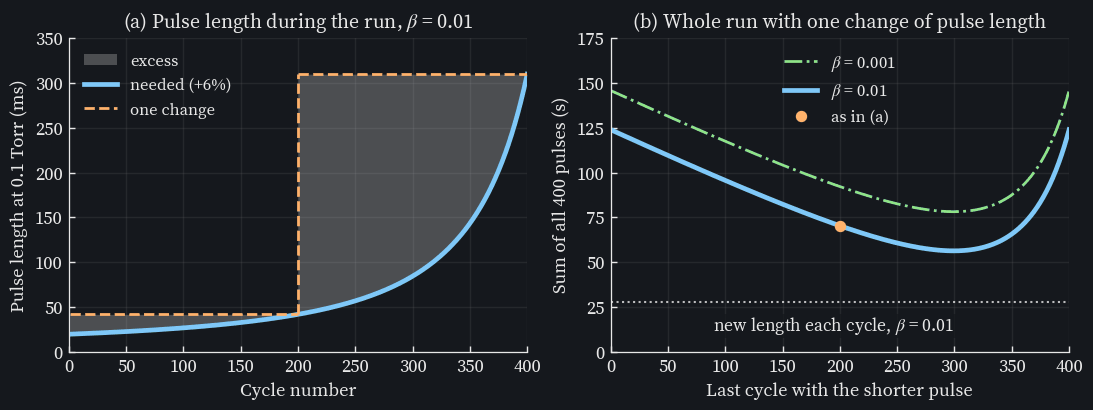

A hole 100 nm wide and 2 µm deep is to be coated by atomic layer deposition in 400 cycles, which narrow it to 20 nm. The blue curve in (a) gives the precursor pulse that each cycle needs for at least 95% coverage, with a 6% margin. It comes from a diffusion model of a straight cylinder, with rough values for an alumina process and an assumed sticking probability $\beta$ on bare surface. Suppose the recipe allows one change of pulse length. After which cycle $m$ should it come?

Each of the two pulses must suffice for the last cycle it serves. With $t_m$ the pulse needed in cycle $m$, changing after that cycle saves

$$S = m\,(t_{400} - t_m)$$

compared with using the longest pulse throughout. In (a), $S$ is the area of the empty rectangle above the lower dashed line, up to the level of the upper one. For $m = 200$ it is $200 \times (310 - 42)\ \text{ms} \approx 54\ \text{s}$, which takes the total from 124 s down to the orange dot in (b).

A later change makes this rectangle wider but lower. The best compromise is the minimum of the blue curve in (b). Read its cycle number, then return to (a): the height of the blue curve at that cycle is your shorter pulse. If you must miss the minimum, miss it on the left, where the total climbs more gently.

The green curve, for a tenfold smaller $\beta$, has its minimum at the same cycle. In this model slow reaction adds the same time to every pulse, whatever the width of the hole, so it cancels in $t_{400} - t_m$. The curves lie about 22 s apart everywhere, or 55 ms per pulse. A poorly known $\beta$ therefore leaves the moment of the change alone, but not the pulse lengths: for $\beta = 0.001$, add 55 ms to both.